MINIMUM PARASITIC LOSS OF A SMALL-SIGNAL SCHOTTKY JUNCTION
Solution key, 40 marks

QUESTION

A silicon Schottky detector is represented at its bias point by a junction resistance R_j in parallel with a junction capacitance C_j. This pair is in series with a resistance R_s. The signal frequency is f = 10 GHz, with C_j = 0.15 pF and R_s = 10 Ω. Let P_abs be the average signal power that enters the two terminals, and P_j the average signal power dissipated in R_j. The loss ratio is Λ = P_abs/P_j.

(a) Find Λ and its minimum over R_j from the power balance in time. [8]
(b) Find the same minimum from the impedance plane. [8]
(c) State what each route assumes. [4]
(d) Evaluate the optimum and verify it by a power balance. [6]
(e) Find the range of R_j in which Λ exceeds its minimum by at most 1 %. [5]
(f) Find how the minimum depends on frequency, and the loss at 2f if R_j is left unchanged. [4]
(g) Find the barrier height that gives the optimum at zero bias. [5]

CONVENTIONS

The angular frequency is ω = 2πf. Amplitudes are peak values, so a current of amplitude |I| dissipates ½|I|²R in a resistance R. Phasors carry the time factor exp(jωt), with j² = −1. Current is positive when it enters the diode at its positive terminal. R_j is the inverse slope of the junction's current-voltage curve at the bias point, and C_j is the derivative of the junction charge with respect to voltage there. All voltages and currents in parts (a) to (f) are small signals added to the bias.

The quantities R_s, C_j and ω are positive and fixed. R_j may take any positive value.

(a) FIRST DERIVATION: POWER BALANCE IN TIME

Step 1. Currents. [2]
Choose the origin of time so that the signal voltage across the junction is

u(t) = U cos ωt, U > 0.

The resistance R_j carries u/R_j and the capacitance carries C_j du/dt. Their sum is the terminal current:

i(t) = (U/R_j) cos ωt − ωC_j U sin ωt.

The same current flows through R_s, so the terminal voltage is v = u + R_s i.

Step 2. Instantaneous power. [1]
Multiply v by i and insert i = u/R_j + C_j du/dt in the product ui:

vi = u²/R_j + d(½C_j u²)/dt + R_s i².

The three terms are the power dissipated in R_j, the rate of change of the energy stored in C_j, and the power dissipated in R_s.

Step 3. Average over one period. [2]
The stored energy has the same value at the beginning and end of a period, so its rate of change averages to zero. The averages of cos² ωt and sin² ωt are ½, and that of cos ωt sin ωt is zero. Hence

P_j = U²/(2R_j),
P_s = ½R_s U² [1/R_j² + (ωC_j)²],
P_abs = P_j + P_s.

Division by P_j removes the amplitude U:

Λ = 1 + R_s/R_j + (ωC_j)² R_s R_j.

The second term comes from the conduction current in R_s. The third comes from the capacitive current in R_s. A larger R_j reduces the second term and raises the third.

Step 4. Minimum by completing the square. [3]
Consider the square

(1/√R_j − ωC_j√R_j)² = 1/R_j − 2ωC_j + (ωC_j)² R_j.

Multiply it by R_s and compare with Λ:

Λ = 1 + 2ωC_j R_s + R_s (1/√R_j − ωC_j√R_j)².

The first two terms do not depend on R_j, and the last is never negative. It vanishes when 1/√R_j = ωC_j√R_j, which has the single positive solution R_j = 1/(ωC_j). Therefore

Λ_min = 1 + 2ωC_j R_s, reached at R_j = 1/(ωC_j).

Since the square is positive at every other R_j, this is the global minimum and it is unique.

The falling conduction term R_s/R_j and the rising capacitive term (ωC_j)²R_s R_j cross at the resistance where their sum, Λ − 1, is smallest. All three are plotted against R_j for f = 10 GHz, C_j = 0.15 pF and R_s = 10 Ω, and the vertical line marks R_j = 1/(ωC_j).

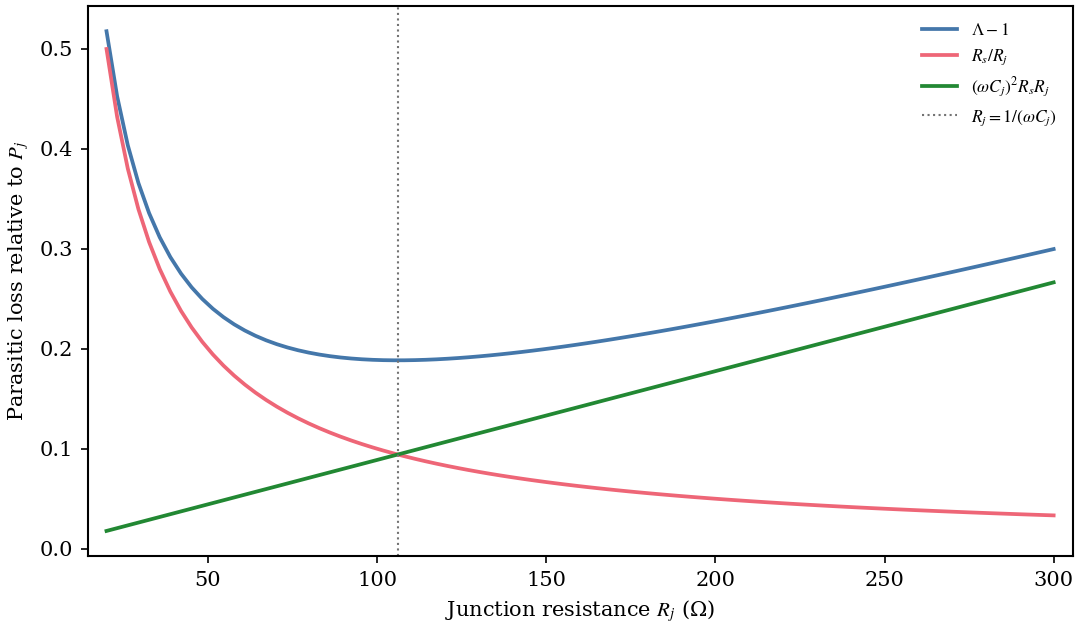

(b) SECOND DERIVATION: A CIRCLE IN THE IMPEDANCE PLANE

Step 1. Reduce the loss to one resistance. [2]
Let the junction pair have the impedance Z_j = r + jx, where r and x are real. The terminal current has the phasor I, and it flows through both R_s and Z_j. The power entering the pair is ½|I|²r. An ideal capacitance absorbs no average power, so all of this is dissipated in R_j. The power in the series resistance is ½|I|²R_s. Thus

Λ = (R_s + r)/r = 1 + R_s/r.

Because R_s is positive and fixed, Λ is smallest where r is largest.

Step 2. Find the curve on which Z_j lies. [3]
The admittance of the pair is

1/Z_j = G + jB, with G = 1/R_j and B = ωC_j.

Changing R_j changes G and leaves B fixed. In terms of r and x,

1/Z_j = (r − jx)/(r² + x²).

The imaginary parts give −x/(r² + x²) = B, or

r² + x² + x/B = 0.

Add 1/(4B²) to both sides:

r² + [x + 1/(2B)]² = 1/(4B²).

This is a circle with centre −j/(2B) and radius 1/(2B). The real parts give G = r/(r² + x²). A positive G therefore requires a positive r, and each point of the circle with r > 0 belongs to one positive G. As R_j runs through all positive values, Z_j runs through the open right half of the circle.

Step 3. Read off the largest resistance. [2]
The point farthest to the right lies one radius from the centre, at the same height:

r = 1/(2B), x = −1/(2B).

Substitution in Λ = 1 + R_s/r gives

Λ_min = 1 + 2BR_s = 1 + 2ωC_j R_s.

Step 4. Identify R_j. [1]
At this point r² + x² = 1/(2B²), so

G = [1/(2B)]/[1/(2B²)] = B.

Hence R_j = 1/G = 1/(ωC_j), in agreement with part (a).

The general loss formula also follows. Inverting G + jB gives r = G/(G² + B²), so R_s/r = R_s(G + B²/G). With G = 1/R_j and B = ωC_j, this is R_s/R_j + (ωC_j)²R_s R_j.

(c) WHAT EACH ROUTE ASSUMES

Shared premises. [2]
Both routes take a linear circuit in a sinusoidal steady state at one frequency. Both keep R_s, C_j and ω fixed while R_j is varied, and both take R_j from the whole positive range. If the available range excludes 1/(ωC_j), the stated minimum is not reached.

The premise of a fixed C_j determines the position of the minimum. Suppose that C_j changes with R_j, with derivative C_j′ = dC_j/dR_j. Then

dΛ/dR_j = R_s [−1/R_j² + (ωC_j)² + 2ω²C_j C_j′R_j].

At R_j = 1/(ωC_j) the first two terms cancel and the slope is 2ωR_s C_j′. Unless C_j′ is zero there, this point is not a minimum of the loss along that path.

First route. [1]
The time derivation assumes that the conduction current follows the instantaneous junction voltage, that the capacitive current is C_j du/dt, and that C_j is constant during a period. These premises make the stored energy ½C_j u² periodic. The derivation prescribes the junction voltage, but the amplitude cancels in Λ. It needs no complex impedance.

Second route. [1]
The impedance derivation assumes that phasors describe the linear response and that B is positive, because the radius contains 1/B. It assigns all the average power entering the pair to R_j, which requires a lossless C_j. It prescribes the terminal current, whose magnitude cancels. It needs neither a time integral nor a derivative with respect to R_j.

Neither route assumes a matched source. Power reflected before it enters the terminals belongs to neither P_abs nor P_j. A lossless series inductance leaves Λ unchanged as well: it adds an imaginary term to the terminal impedance and alters neither R_s nor r.

(d) NUMERICAL OPTIMUM AND POWER BALANCE

The junction susceptance is

ωC_j = 0.00942 S.

The optimum resistance and minimum loss are [3]

R_j = 1/(ωC_j) = 106 Ω,
Λ_min = 1 + 2ωC_j R_s = 1.188.

In decibels the loss is 10 log₁₀ Λ_min = 0.750 dB. The fraction of absorbed power that reaches R_j is 1/Λ_min = 0.841.

For the power balance, take a junction voltage amplitude U = 1 mV. At the optimum the conduction and capacitive currents have equal amplitudes U/R_j and are a quarter period apart. The terminal current therefore has amplitude √2 U/R_j = 13.3 µA. The powers are [2]

P_j = U²/(2R_j) = 4.71 nW,
P_s = ½R_s (√2 U/R_j)² = 0.888 nW,
P_abs = P_j + P_s = 5.60 nW.

Their ratio P_abs/P_j is 1.188, as required.

The impedance plane supplies another check. At the optimum r = R_j/2 = 53.1 Ω, and the resistance seen at the terminals is R_s + r = 63.1 Ω. The quotient of these resistances is again 1.188. [1]

(e) TOLERANCE OF THE JUNCTION RESISTANCE

Define the dimensionless quantities

m = ωC_j R_s and y = ωC_j R_j.

The optimum is at y = 1, and the loss becomes [1]

Λ = 1 + m(y + 1/y).

Replacing y by 1/y leaves Λ unchanged. Half the optimum resistance and twice the optimum resistance therefore give the same loss:

R_j = 53.1 Ω: Λ = 1.236
R_j = 106 Ω: Λ = 1.188
R_j = 212 Ω: Λ = 1.236

Let δ be the permitted relative increase, here 1 %. At the limits of the range, Λ = (1 + δ)Λ_min. Since Λ_min = 1 + 2m, this gives

y + 1/y = 2h, with h = 1 + δΛ_min/(2m).

Multiplication by y produces y² − 2hy + 1 = 0, whose solutions are [2]

y₊ = h + √(h² − 1) and y₋ = h − √(h² − 1).

Their product is 1. Between them the quadratic is negative, so the loss lies below the limit. For the given circuit y₋ = 0.702 and y₊ = 1.42. The permitted range is therefore [2]

74.5 Ω ≤ R_j ≤ 151 Ω.

(f) CHANGE OF FREQUENCY

Define f_c = 1/(2πR_s C_j). Then m = f/f_c, and the minimum at each frequency is [2]

Λ_min = 1 + 2f/f_c.

Here f_c = 106 GHz. The parasitic part Λ_min − 1 is proportional to frequency if R_j is set to 1/(ωC_j) at each frequency. Half of the absorbed power reaches R_j when Λ_min = 2, which occurs at f = f_c/2 = 53.1 GHz.

Now keep the R_j found at the original frequency and double the frequency. The term R_s/R_j remains equal to the original m. The capacitive term grows by a factor of 4 and becomes 4m. Thus [2]

Λ(2f, R_j unchanged) = 1 + 5m = 1.471,
Λ_min(2f) = 1 + 4m = 1.377.

The second result requires R_j to be halved. The unchanged resistance costs an additional m in the loss ratio.

(g) BARRIER HEIGHT FOR ZERO BIAS

Take a planar model junction on silicon at T = 300 K, with area A and an assumed depletion width W = 100 nm at the operating point. Let its current density obey the thermionic-emission law

J = J_s [exp(qV/(kT)) − 1], J_s = A_R T² exp(−φ/(kT)).

Here q is the elementary charge, k the Boltzmann constant, V the junction voltage and φ the barrier height as an energy. The Richardson constant is assumed to be A_R = 110 A/(cm² K²). The barrier height is taken to be independent of V.

Differentiation gives the junction conductance [1]

1/R_j = A dJ/dV = qA(J + J_s)/(kT).

The depletion capacitance is C_j = ε_r ε₀A/W. For silicon ε_r = 11.7 at 300 K (compiled value, Ioffe Institute). Setting 1/R_j = ωC_j gives [1]

J + J_s = ωε_r ε₀kT/(qW).

The area has cancelled. At zero bias J = 0, so the saturation current density must be

J_s = 168 A/cm².

Solving the expression for J_s for the barrier height gives [2]

φ = kT ln(A_R T²/J_s) = 0.284 eV.

The given capacitance fixes the area of the model junction at A = C_jW/(ε_r ε₀) = 145 µm².

At zero bias R_j = kT/(qAJ_s), which is proportional to exp(φ/(kT)) at fixed A and T. The resistance range of part (e) therefore becomes a range of barrier heights. Its limits lie at equal distances from the optimum because y₋ = 1/y₊: [1]

Δφ = ±kT ln y₊ = ±9.13 meV.

Within this interval the model's loss stays within 1 % of its minimum, with W, C_j and R_s held fixed.

The signal amplitude in part (d) can be compared with the linear premise. For a signal u added to the bias, the current density changes by (J + J_s)[exp(z) − 1], with z = qu/(kT). Its expansion begins z + z²/2. At the voltage peak the quadratic term divided by the linear term is qU/(2kT) = 0.0193.

FINAL ANSWER

Λ = 1 + R_s/R_j + (ωC_j)²R_s R_j.
At fixed ω, C_j and R_s, the minimum is Λ_min = 1 + 2ωC_j R_s at R_j = 1/(ωC_j).
For the given detector, R_j = 106 Ω and Λ_min = 1.188.